\section*{Shot-noise limit of interferometric particle detection}

A small particle on a wafer scatters a weak field. Superposing a strong reference field on it turns the weak field into a change of a large photon count. The derivation below finds the ratio of that change to the shot noise, then relates it to the particle diameter $d$.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Fields are complex amplitudes with time factor $e^{-i\omega t}$, and $k=\omega/c=2\pi/\lambda$ in the vacuum above the wafer.
\item The reference is the whole field at the detector when the particle is absent. It is mode-matched: it has the same spatial distribution, polarisation and time dependence as the particle field, up to a constant complex factor.
\item $N_r$ and $N_s$ are the mean detected counts that the reference alone and the particle field alone would give in one exposure. Both include the detection efficiency.
\item Counts follow Poisson statistics. Dark counts, intensity fluctuations and phase fluctuations are absent.
\item The mean reference count $N_r$ is known, so subtracting it adds no noise.
\item The signal-to-noise ratio (SNR) is the magnitude of the mean count change caused by the particle, divided by the standard deviation of the count with the particle present.
\end{itemize}

\subsection*{2. The mean count}

Scale the fields so that their squared magnitude is the mean detected count per unit detector area. Let $f(\mathbf{x})$ be the common mode, with $\int |f|^2\,dA=1$. Mode matching then means
\begin{equation}
u_r=\sqrt{N_r}\,f(\mathbf{x}),\qquad u_s=\sqrt{N_s}\,e^{i\phi}f(\mathbf{x}),
\end{equation}
where $\phi$ is the phase of the particle field relative to the reference. The fields add, and the mean count is
\begin{equation}
N=\int|u_r+u_s|^2\,dA=\left|\sqrt{N_r}+\sqrt{N_s}\,e^{i\phi}\right|^2
=N_r+N_s+2\sqrt{N_rN_s}\cos\phi .
\label{eq:count}
\end{equation}
Subtracting the known reference count leaves the signal
\begin{equation}
S=N-N_r=N_s+2\sqrt{N_rN_s}\cos\phi .
\label{eq:signal}
\end{equation}

\subsection*{3. The noise and the strong-reference limit}

For a Poisson count $m$ with mean $N$, the average of $m(m-1)$ is $N^2$. The variance is therefore
\begin{equation}
\langle m^2\rangle-\langle m\rangle^2=(N^2+N)-N^2=N .
\end{equation}
The noise is $\sqrt N$. Dividing the magnitude of (\ref{eq:signal}) by the square root of (\ref{eq:count}), and writing $\rho=\sqrt{N_s/N_r}$, gives
\begin{equation}
\mathrm{SNR}=\frac{|S|}{\sqrt N}
=\sqrt{N_s}\,\frac{|2\cos\phi+\rho|}{\sqrt{1+2\rho\cos\phi+\rho^2}} .
\label{eq:full}
\end{equation}
A strong reference means $\rho\ll1$. To first order, the inverse square root is $1-\rho\cos\phi$. Multiplying out,
\begin{equation}
(2\cos\phi+\rho)(1-\rho\cos\phi)=2\cos\phi+\rho(1-2\cos^2\phi)+O(\rho^2),
\end{equation}
and $1-2\cos^2\phi=-\cos2\phi$, so
\begin{equation}
\mathrm{SNR}=\sqrt{N_s}\,\left|2\cos\phi-\rho\cos2\phi+O(\rho^2)\right| .
\label{eq:expansion}
\end{equation}
In the limit $\rho\to0$ at fixed $N_s$ and $\phi$,
\begin{equation}
\boxed{\mathrm{SNR}=2\sqrt{N_s}\,|\cos\phi|}
\label{eq:limit}
\end{equation}
The reference strength has cancelled: the interference signal and the shot noise both grow as $\sqrt{N_r}$. For finite $\rho$, the leading term dominates the first correction when $\rho|\cos2\phi|\ll2|\cos\phi|$. This excludes a neighbourhood of $\phi=\pi/2$, where the leading term vanishes.

\subsection*{4. From particle size to particle field}

Take a homogeneous, lossless sphere of radius $a=d/2$ and refractive index $n_p$. It is treated as a point dipole at its centre, with the polarisability of a sphere in a uniform static field $E$. With the polar angle $\theta$ measured from the field, the potentials are
\begin{equation}
\Phi_{\rm out}=\left(-r'+\frac{\alpha}{r'^2}\right)E\cos\theta,\qquad
\Phi_{\rm in}=-b\,r'E\cos\theta ,
\end{equation}
where $r'$ is the distance from the centre. Continuity of the potential and of the normal displacement at $r'=a$ requires
\begin{equation}
\frac{\alpha}{a^2}+ba=a,\qquad -\frac{2\alpha}{a^3}+n_p^2\,b=1 .
\end{equation}
The first condition gives $b=1-\alpha/a^3$. Inserting this in the second gives
\begin{equation}
\alpha=a^3\,\frac{n_p^2-1}{n_p^2+2}=\frac{d^3}{8}\,\frac{n_p^2-1}{n_p^2+2},
\qquad p=4\pi\varepsilon_0\alpha E .
\label{eq:alpha}
\end{equation}

The wafer surface is the plane $z=0$, and the dipole sits at $z=d/2$. A plane wave $E_0e^{-ikz}$ arrives at normal incidence and is reflected with amplitude coefficient $r$, taken as real. The dipole's own field returned to it by the wafer is left out of the model. The driving field is then $gE_0$, with
\begin{equation}
g=e^{-ikd/2}+r\,e^{ikd/2}.
\end{equation}
A dipole radiates the far field $k^2p\,e^{ikR}/(4\pi\varepsilon_0R)$ perpendicular to its axis. Towards the normal, the direct wave is advanced by the path $d/2$, while the wave reflected by the wafer is delayed by $d/2$ and multiplied by $r$. Their sum contributes a second factor $g$:
\begin{equation}
E_s=k^2\alpha g^2E_0\,\frac{e^{ikR}}{R}.
\label{eq:field}
\end{equation}

The detector collects a solid angle $\Omega$ close to the normal, and the field magnitude from (\ref{eq:field}) is used throughout it. A stop blocks the specular beam, the wafer is smooth, and a separate beam supplies the matched reference. For incident irradiance $I$, exposure time $\tau$ and detection efficiency $\eta$, the collected power is $I|E_s/E_0|^2R^2\Omega$. Dividing the detected energy by the photon energy $\hbar\omega$ gives
\begin{equation}
N_s=\eta\,\Omega\,\frac{I\tau}{\hbar\omega}\,k^4\alpha^2|g|^4 .
\label{eq:Ns}
\end{equation}

\subsection*{5. The size scaling}

Insert (\ref{eq:alpha}) and (\ref{eq:Ns}) into (\ref{eq:limit}), for $n_p>1$:
\begin{equation}
\mathrm{SNR}=\frac{|\cos\phi|}{4}\sqrt{\frac{\eta\,\Omega I\tau}{\hbar\omega}}\;
k^2d^3\,\frac{n_p^2-1}{n_p^2+2}\,|g|^2 .
\label{eq:size}
\end{equation}
At fixed $\phi$, $g$ and optical conditions, $N_s\propto d^6$ and
\begin{equation}
\mathrm{SNR}\propto d^3 .
\end{equation}
On a wafer, $g$ itself depends on $d$, because the centre of a larger sphere lies higher in the standing wave. Multiplying $g$ by its complex conjugate gives
\begin{equation}
|g|^2=1+r^2+2r\cos kd=(1+r)^2-4r\sin^2\frac{kd}{2}.
\label{eq:g}
\end{equation}
For $r\neq-1$ this tends to the constant $(1+r)^2$ as $kd\to0$, which recovers the cubic law. The condition is $4|r|\sin^2(kd/2)\ll(1+r)^2$. At finite $kd$, with $\phi$ held fixed by adjusting the reference path, the local exponent follows by differentiating $\ln(d^3|g|^2)$:
\begin{equation}
q=\frac{d\ln\mathrm{SNR}}{d\ln d}=3-\frac{2r\,kd\sin kd}{|g|^2}.
\label{eq:q}
\end{equation}

\subsection*{6. Numerical illustration: a latex sphere on silicon}

Consider a sphere of diameter 20 nm at a wavelength of 405 nm. The model represents the latex by an assumed index $n_p=$ 1.6, and the silicon surface by an assumed reflection coefficient $r=-$0.7. The assumed detection efficiency is 0.5. The operating conditions are:

\begin{center}
\begin{tabular}{ll}
Irradiance $I$ & 1000 W/mm$^2$\\
Exposure time $\tau$ & 1 ms\\
Collected solid angle $\Omega$ & 0.1 sr\\
Relative phase $\phi$ & 30 degrees\\
Reference count $N_r$ & 1000000
\end{tabular}
\end{center}

The photon energy is 3.06 eV and $k=$ 0.0155 nm$^{-1}$. Equation (\ref{eq:alpha}) gives $\alpha=$ 342 nm$^3$, and (\ref{eq:g}) gives $|g|^2=$ 0.157. Equation (\ref{eq:Ns}) then yields
\begin{center}
$N_s=$ 17.0 detected counts per exposure.
\end{center}
The strong-reference result (\ref{eq:limit}) is
\begin{center}
$\mathrm{SNR}=$ 7.14.
\end{center}

The amplitude ratio is $\rho=$ 0.00412, so the reference is strong. The full expression (\ref{eq:full}) gives 7.134, compared with 7.142 from the limit. With four times the reference count, the full expression gives 7.138: the added reference light leaves the SNR nearly unchanged.

The two terms of $|g|^2$ in (\ref{eq:g}) are 0.0900 and 0.0669. The second is not small compared with the first, so the height of the sphere centre matters here. Equation (\ref{eq:q}) gives a local exponent $q=$ 3.85, steeper than the cubic law that holds at fixed $g$. For this model sphere, a reduction in diameter therefore costs more SNR than the loss of polarisability alone.

The plot below shows the strong-reference SNR (\ref{eq:limit}) against the sphere diameter, together with the cubic law obtained by fixing $|g|^2$ at its small-sphere value $(1+r)^2$; the wavelength of 405 nm, $n_p$, $r$, $\eta$, $\phi$ and the other optical conditions are those of the example. The two curves approach each other for small spheres and separate as the diameter grows, where the SNR rises more steeply than $d^3$. At $d=$ 20 nm the SNR is 1.74 times the cubic-law value.

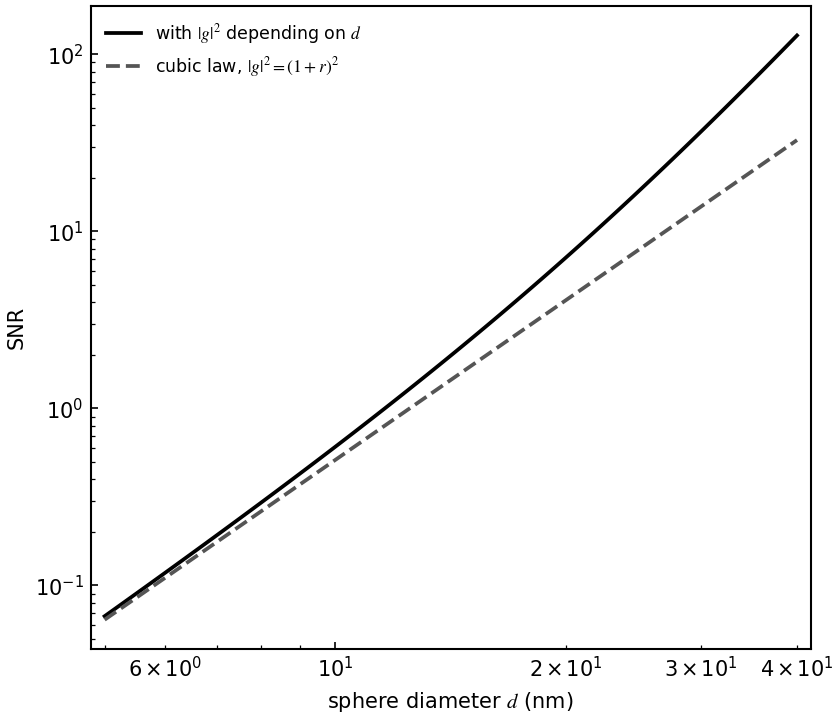

